# Gas conduction across a narrow gap: the Knudsen reduction

A gas layer of thickness $D$ between two solid walls passes heat through two kinds of resistance in series: the gas itself, and the exchange of energy between gas and wall. The second kind does not shrink with $D$, so it lowers the effective conductivity of a narrow gap. The derivation below gives

$$k_g=\frac{k_{g0}}{1+2\beta\,\mathrm{Kn}},\qquad \mathrm{Kn}=\frac{\lambda}{D},\qquad \beta=\frac{2-\alpha}{\alpha}\,\frac{9\gamma-5}{2(\gamma+1)} .$$

Here $k_{g0}$ is the conductivity of the unconfined gas, $\lambda$ the mean free path, $\alpha$ the energy accommodation coefficient and $\gamma$ the ratio of specific heats. The geometry is that of a heated membrane above a substrate, or of a slit-shaped pore crossed by heat normal to its walls.

## 1. Premises and conventions

1. The walls are parallel, at temperatures $T_1>T_2$, and wide compared with $D$. The heat flux $q$ is steady, one-dimensional and carried by the gas alone. There is no net gas flow.
2. The gas is dilute and ideal, with molecular mass $m$, number density $n$ and pressure $p=nk_BT$. The difference $\Delta T=T_1-T_2$ is small compared with the mean temperature $T$. All results are of first order in $\Delta T$, and gas properties are evaluated at $T$.
3. The heat capacity per molecule at constant volume, $c_v$, is constant over the interval from $T_2$ to $T_1$. For an ideal gas $c_p-c_v=k_B$, hence $c_v=k_B/(\gamma-1)$.
4. The mean free path is defined through the viscosity $\mu$ by
$$\mu=\tfrac12\,nm\bar v\lambda,\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}} .$$
At fixed temperature $\mu$ does not depend on pressure.
5. The conductivity follows Eucken's model. Translational energy, with heat capacity $\tfrac32k_B$, is weighted by $\tfrac52$, and internal energy, with heat capacity $c_v-\tfrac32k_B$, is weighted by 1:
$$k_{g0}=\frac{\mu}{m}\left[\tfrac52\cdot\tfrac32k_B+\left(c_v-\tfrac32k_B\right)\right].$$
6. Both walls have the same accommodation coefficient $\alpha$, with $0<\alpha\le1$. If $E_i$ is the energy flux arriving at a wall, $E_r$ the flux leaving it, and $E_w$ the flux that would leave if all molecules departed in equilibrium with the wall, then
$$\alpha=\frac{E_i-E_r}{E_i-E_w}.$$
7. In the jump calculation, the velocity distribution of the gas interior is taken to hold for the incoming molecules right up to the wall. This is Maxwell's assumption.

The bracket in premise 5 equals $c_v+\tfrac94k_B$. With $k_B=(\gamma-1)c_v$ it becomes

$$k_{g0}=\frac{9\gamma-5}{4}\,\frac{\mu c_v}{m}. \tag{1}$$

## 2. Energy carried by a one-way stream

Consider first a gas in equilibrium at temperature $T$. The number of molecules that strike unit area per unit time is

$$\Gamma=n\sqrt{\frac{m}{2\pi k_BT}}\int_0^\infty v_x\,e^{-mv_x^2/2k_BT}\,dv_x=n\sqrt{\frac{k_BT}{2\pi m}}=\frac{n\bar v}{4}. \tag{2}$$

Fast molecules strike more often, so the mean energy of a striking molecule is larger than the mean energy in the gas. For the motion normal to the wall,

$$\frac{\int_0^\infty \tfrac12mv_x^2\;v_x\,e^{-mv_x^2/2k_BT}\,dv_x}{\int_0^\infty v_x\,e^{-mv_x^2/2k_BT}\,dv_x}=k_BT .$$

The two transverse directions add $\tfrac12k_BT$ each, which makes $2k_BT$ of kinetic energy. The internal energy does not affect the rate of striking. It contributes $(c_v-\tfrac32k_B)T$ plus a constant. The energy per striking molecule is therefore

$$e(T)=e_0+bT,\qquad b=c_v+\tfrac12k_B=\frac{k_B}{2}\,\frac{\gamma+1}{\gamma-1}. \tag{3}$$

The constant $e_0$ cancels below, because equal numbers of molecules arrive at and leave each wall.

## 3. The heat flux in the incoming stream

Place a wall of temperature $T_w$ at $x=0$, with warmer gas at $x>0$. The heat flux towards the wall is $q=k_{g0}\,dT/dx>0$. Let $T_g$ be the gas temperature extrapolated to $x=0$.

To first order in the temperature gradient, the distribution in the gas has the form

$$f=f_0\left[1+v_x\Phi\right],$$

where $f_0$ is the local equilibrium distribution and $\Phi$ depends on the speed and the internal energy alone. This form follows from symmetry: the gradient is a vector along $x$, and the first-order correction to a scalar distribution must contain it through its product with the velocity.

The correction changes the flux of any quantity that depends on speed and internal energy by an integral containing $v_x\cdot v_x\Phi$. That integrand is even in $v_x$, so molecules with $v_x<0$ and molecules with $v_x>0$ contribute equally. Two consequences follow.

- **Number:** The total correction to the number flux is zero, since there is no net flow. Each half is then zero, and the incoming number flux remains $\Gamma$.
- **Energy:** The total correction to the energy flux is $q$, since $f_0$ carries no net flux. The incoming half carries $q/2$.

The arriving energy flux is thus

$$E_i=\Gamma\,(e_0+bT_g)+\frac q2. \tag{4}$$

## 4. The temperature jump

Molecules in equilibrium with the wall would leave with $E_w=\Gamma(e_0+bT_w)$. The net flux into the wall is $q=E_i-E_r$, and premise 6 turns this into $q=\alpha(E_i-E_w)$. Inserting (4) gives

$$q=\alpha\left[\Gamma b\,(T_g-T_w)+\frac q2\right].$$

Collecting the terms in $q$ yields

$$T_g-T_w=\frac{2-\alpha}{2\alpha}\,\frac{q}{\Gamma b}=\frac{2-\alpha}{2\alpha}\,\frac{k_{g0}}{\Gamma b}\,\frac{dT}{dx}. \tag{5}$$

The length multiplying the gradient can be expressed through $\lambda$. From (1) and the definition of $\lambda$,

$$k_{g0}=\frac{9\gamma-5}{8}\,n\bar v\lambda\,\frac{k_B}{\gamma-1},$$

and from (2) and (3),

$$\Gamma b=\frac{n\bar v}{8}\,k_B\,\frac{\gamma+1}{\gamma-1}.$$

Their ratio is

$$\frac{k_{g0}}{\Gamma b}=\frac{9\gamma-5}{\gamma+1}\,\lambda .$$

Equation (5) becomes

$$T_g-T_w=\beta\lambda\,\frac{dT}{dx},\qquad \beta=\frac{2-\alpha}{\alpha}\,\frac{9\gamma-5}{2(\gamma+1)}. \tag{6}$$

At a wall warmer than the gas, both $q$ and $T_g-T_w$ change sign. The size of the jump is again $\beta\lambda$ times the size of the gradient.

## 5. Two jumps and one gas layer

Put the hot wall at $x=0$ and the cold wall at $x=D$. The flux is the same at every $x$, and $k_{g0}$ is constant to the order used, so the gas temperature falls linearly with a slope of size $s=q/k_{g0}$. The three parts of the temperature drop are

$$T_1-T(0)=\beta\lambda s,\qquad T(0)-T(D)=sD,\qquad T(D)-T_2=\beta\lambda s .$$

Their sum is $\Delta T=s\,(D+2\beta\lambda)$, so that

$$q=\frac{k_{g0}\,\Delta T}{D+2\beta\lambda}. \tag{7}$$

The effective conductivity is defined by $q=k_g\,\Delta T/D$. Comparison with (7) gives

$$\boxed{\,k_g=\frac{k_{g0}}{1+2\beta\,\mathrm{Kn}}\,},\qquad \mathrm{Kn}=\frac\lambda D. \tag{8}$$

The gap conducts like a layer of unconfined gas that is thicker by $\beta\lambda$ at each wall.

## 6. Dependence on pressure

Solving the definition of $\lambda$ with $n=p/k_BT$ gives

$$\lambda=\frac{2\mu}{nm\bar v}=\frac{\mu}{p}\sqrt{\frac{\pi k_BT}{2m}}. \tag{9}$$

At fixed temperature $\lambda p$ is constant, and by (1) so is $k_{g0}$. Define the crossover pressure

$$p_h=\frac{2\beta\lambda p}{D}=\frac{2\beta\mu}{D}\sqrt{\frac{\pi k_BT}{2m}}. \tag{10}$$

Then $2\beta\,\mathrm{Kn}=p_h/p$, and the conductivity and the conductance per area $h=k_g/D$ are

$$k_g=k_{g0}\,\frac{p}{p+p_h},\qquad h=\frac{k_{g0}}{D}\,\frac{p}{p+p_h}. \tag{11}$$

At $p=p_h$ the conductivity is half that of the unconfined gas. The relative sensitivity of the conductance to pressure is

$$\frac{d\ln h}{d\ln p}=\frac{p_h}{p+p_h}=1-\frac{k_g}{k_{g0}}. \tag{12}$$

Since $p_h\propto1/D$, halving the gap doubles the pressure at which the sensitivity has dropped to one half.

For $p\ll p_h$, equation (11) reduces to

$$k_g\to\frac{k_{g0}\,p}{p_h}=\frac{k_{g0}\,D}{2\beta\lambda}\propto pD,\qquad h\to\frac{k_{g0}}{2\beta\lambda}\propto p. \tag{13}$$

In this limit the conductance per area no longer depends on the gap.

## 7. An independent check without collisions

The jump calculation used a gas in which molecules collide with one another. When $\lambda\gg D$, they cross from wall to wall without colliding, and the limit (13) needs its own derivation.

Let the stream leaving the hot wall carry the energy flux $\Gamma(e_0+bT_+)$ and the stream leaving the cold wall $\Gamma(e_0+bT_-)$. These expressions define $T_+$ and $T_-$. Premise 6 can be written $E_r=(1-\alpha)E_i+\alpha E_w$, which at the two walls gives

$$T_+=\alpha T_1+(1-\alpha)T_-,\qquad T_-=\alpha T_2+(1-\alpha)T_+ .$$

Subtracting the second from the first gives $(2-\alpha)(T_+-T_-)=\alpha\,\Delta T$. The net flux is

$$q=\Gamma b\,(T_+-T_-)=\frac{\alpha}{2-\alpha}\,\Gamma b\,\Delta T. \tag{14}$$

To first order in $\Delta T$, $\Gamma$ may be taken from (2) at the mean temperature. The jump formula gives the same result: from $\beta\lambda=(2-\alpha)k_{g0}/(2\alpha\Gamma b)$,

$$\frac{k_{g0}}{2\beta\lambda}=\frac{\alpha}{2-\alpha}\,\Gamma b .$$

Equation (8) therefore reproduces both the unconfined gas at $\mathrm{Kn}\to0$ and the collisionless gas at $\mathrm{Kn}\to\infty$. Between these limits it rests on premise 7.

## 8. Illustration: hydrogen in a MEMS Pirani gauge

A heated membrane of area 0.01 mm² faces a substrate across a gap of 1000 nm filled with hydrogen. The membrane is at 305 K and the substrate at 295 K, so the mean temperature is 300 K and $\Delta T$ is 10 K. The molecular mass is 2.016 amu. The model gas has an assumed viscosity of 9 × 10⁻⁶ Pa s and an assumed $\gamma$ of 1.4; the accommodation coefficient of both walls is assumed to be 0.3. The numbers below belong to this model and count the gas path alone.

Equation (1) gives $k_{g0}$ = 0.176 W/(m K), and (6) gives $\beta$ = 8.97. From (10), the crossover pressure is 2.25 × 10⁵ Pa. The power through the gas is $P=hA\,\Delta T$, where $A$ is the membrane area.

| $p$ (Pa) | $\lambda$ (nm) | $\mathrm{Kn}$ | $k_g$ (mW/(m K)) | $P$ (mW) |
|---|---|---|---|---|
| 100 | 1.25 × 10⁵ | 125 | 0.0783 | 0.00783 |
| 1000 | 1.25 × 10⁴ | 12.5 | 0.780 | 0.0780 |
| 10000 | 1250 | 1.25 | 7.50 | 0.750 |
| 100000 | 125 | 0.125 | 54.2 | 5.42 |

Each row has ten times the pressure of the row above. Between the first two rows the power grows by a factor of 9.96, close to the proportionality of (13). Between the last two it grows by a factor of 7.23, because $p$ is no longer small compared with $p_h$.

The plot below shows the conductance per area $h$ from (11) against pressure for this gap and two wider ones, with the same model gas at 300 K and $\alpha$ = 0.3. At low pressure the three curves merge into the limit (13), which does not depend on the gap. The wider the gap, the lower the pressure at which its curve leaves this line, and the lower the conductance at which it levels off.

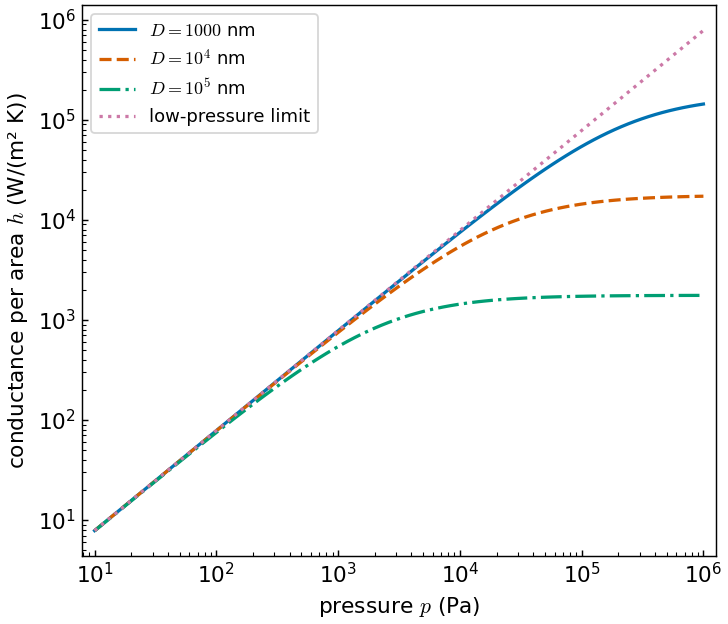

In the last row the mean free path is shorter than the gap, yet $k_g$ is less than half of $k_{g0}$. The temperature drop shows why: the gas layer takes 3.08 K, and each wall jump takes 3.46 K.

To read pressure from power, invert (11):

$$p=p_h\,\frac{k_g}{k_{g0}-k_g},\qquad k_g=\frac{PD}{A\,\Delta T}.$$

A gas-path power of 2 mW corresponds to $k_g$ = 20.0 mW/(m K) and hence to a pressure of 2.88 × 10⁴ Pa. At that point (12) gives a relative sensitivity of 0.887: a pressure increase of one percent raises the power by about 0.89 percent.